# Parallel conduction in AlGaN/GaN: limits and scaling of the Hall correction

## Model and low-field result

Layer 1 is the two-dimensional electron gas and layer 2 the electron channel in the doped barrier. Both are uniform and see the same in-plane electric field. Each has a sheet density $n_i$, one positive drift mobility $\mu_i$ and unit Hall factor. With $B$ along $z$ and electron charge $-e$, the classical sheet conductivities are

$$\sigma_{xx}^{(i)}=\frac{en_i\mu_i}{1+\mu_i^2B^2},\qquad \sigma_{yx}^{(i)}=-\sigma_{xy}^{(i)}=\mu_iB\,\sigma_{xx}^{(i)} .$$

The layer currents add, so the tensors add. Setting the total $J_y=0$ gives

$$R_H=\frac{E_y}{J_xB}=-\frac{\sigma_{yx}}{B(\sigma_{xx}^2+\sigma_{yx}^2)} .$$

Define $n_H=1/(e|R_H|)$ and $\mu_H=G|R_H|$, where $G=e(n_1\mu_1+n_2\mu_2)$ is the zero-field sheet conductance. As $B\to0$,

$$n_H=\frac{(n_1\mu_1+n_2\mu_2)^2}{n_1\mu_1^2+n_2\mu_2^2},\qquad \mu_H=\frac{n_1\mu_1^2+n_2\mu_2^2}{n_1\mu_1+n_2\mu_2}.$$

## Dimensional analysis

The product $\mu B$ is dimensionless, so three groups remain: $r=n_2/n_1$, $m=\mu_2/\mu_1$ and $b=\mu_1B$. At $b\to0$,

$$\frac{n_H}{n_1}=\frac{(1+rm)^2}{1+rm^2},\qquad \frac{\mu_H}{\mu_1}=\frac{1+rm^2}{1+rm}.$$

## Density and mobility regimes

Expanding in one group with the other fixed gives the leading corrections:

| Regime | $n_H/n_1$ | $\mu_H/\mu_1$ |
|---|---|---|
| $r\to0$ | $1+rm(2-m)$ | $1-rm(1-m)$ |
| $r\to\infty$ | $r+2/m-1/m^2$ | $m+(1-m)/(rm)$ |
| $m\to0$ | $1+2rm$ | $1-rm$ |
| $m\to1$ | $1+r-r(1-m)^2/(1+r)$ | $1-r(1-m)/(1+r)$ |
| $m\to\infty$ | $r+2/m$ | $m-1/r$ |

There are two crossovers. The layers carry equal current at $rm=1$, and contribute equally to the low-field Hall conductivity at $rm^2=1$. For $m<1$ and $1/m<r<1/m^2$, the barrier carries more current while the electron gas contributes more to the Hall conductivity.

The plot below shows the low-field Hall density, divided by the total density $n_1+n_2$, and the ratio $\mu_H/\mu_1$ against $r$ for an assumed fixed $m=$ 0.1. The Hall density falls furthest below the total at the current crossover $rm=1$, where it is only 0.33 of it, and approaches the total again well beyond $rm^2=1$. Meanwhile $\mu_H$ falls steadily from the mobility of the electron gas towards that of the barrier.

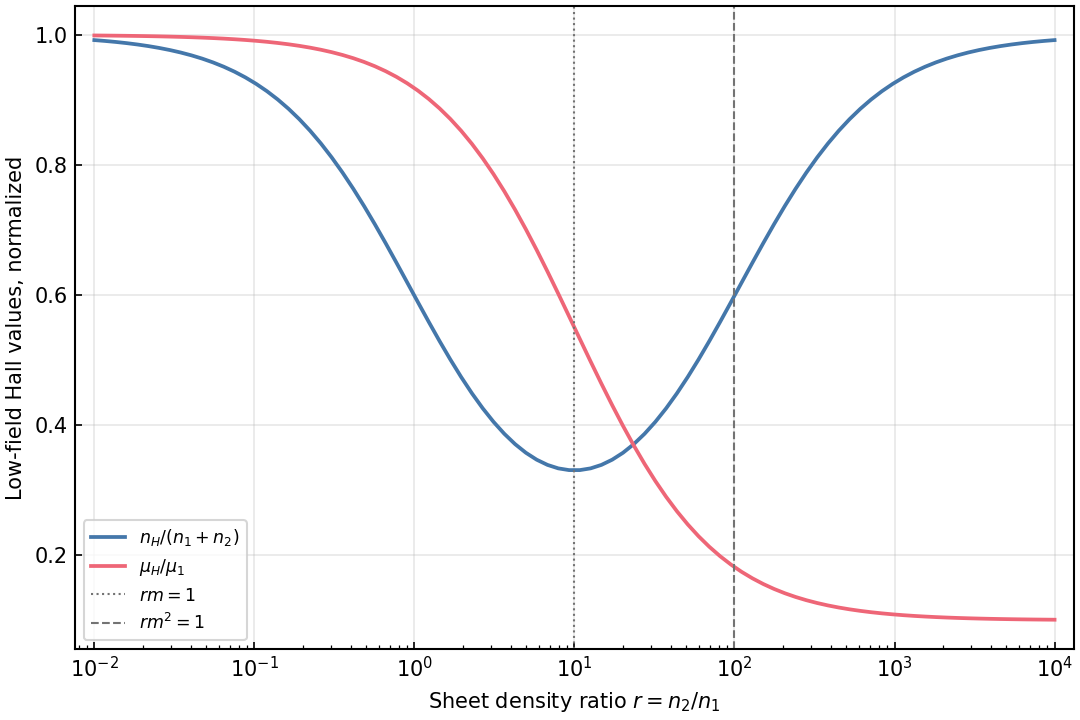

## Field regimes

Keeping $b$ finite in the tensor sum gives

$$\frac{n_1}{n_H(b)}=\frac{1}{1+r}\left[1+\frac{r(1-m)^2}{(1+rm)^2+b^2m^2(1+r)^2}\right].$$

For small $b$,

$$\frac{n_H(b)}{n_H(0)}=1+\frac{r(1+r)m^2(1-m)^2}{(1+rm^2)(1+rm)^2}\,b^2+O(b^4).$$

For large $b$ in this classical model,

$$\frac{n_H(b)}{n_1}=1+r-\frac{r(1-m)^2}{(1+r)m^2b^2}+O(b^{-4}).$$

The second term in the square bracket falls to half its zero-field value at

$$b_*=\frac{1+rm}{m(1+r)} .$$

## Numbers for a model heterostructure

Assumed parameters are $n_1=$ 10¹³ cm⁻², $\mu_1=$ 1500 cm²/(V s), $n_2=$ 5 × 10¹² cm⁻² and $\mu_2=$ 150 cm²/(V s). Thus $r=$ 0.500 and $m=$ 0.100, below both crossovers.

- The low-field Hall density is 1.097 × 10¹³ cm⁻², against a total density of 1.50 × 10¹³ cm⁻².
- The Hall mobility is 1436 cm²/(V s).
- At fixed $n_1$ and $m$, the current crossover lies at $n_2=$ 1.00 × 10¹⁴ cm⁻² and the Hall crossover at 1.00 × 10¹⁵ cm⁻².
- At 0.5 T, the leading relative field correction to $n_H$ is 3.1 × 10⁻⁵. The field crossover is 46.7 T.

## Removing the barrier contribution

If $n_2$ and $\mu_2$ are known, subtract their contributions from $n_H\mu_H=\sum_i n_i\mu_i$ and $n_H\mu_H^2=\sum_i n_i\mu_i^2$:

$$\mu_1=\frac{n_H\mu_H^2-n_2\mu_2^2}{n_H\mu_H-n_2\mu_2},\qquad n_1=\frac{(n_H\mu_H-n_2\mu_2)^2}{n_H\mu_H^2-n_2\mu_2^2}.$$

For the model values, this returns 1500 cm²/(V s) and 1.00 × 10¹³ cm⁻², the properties of the electron gas alone.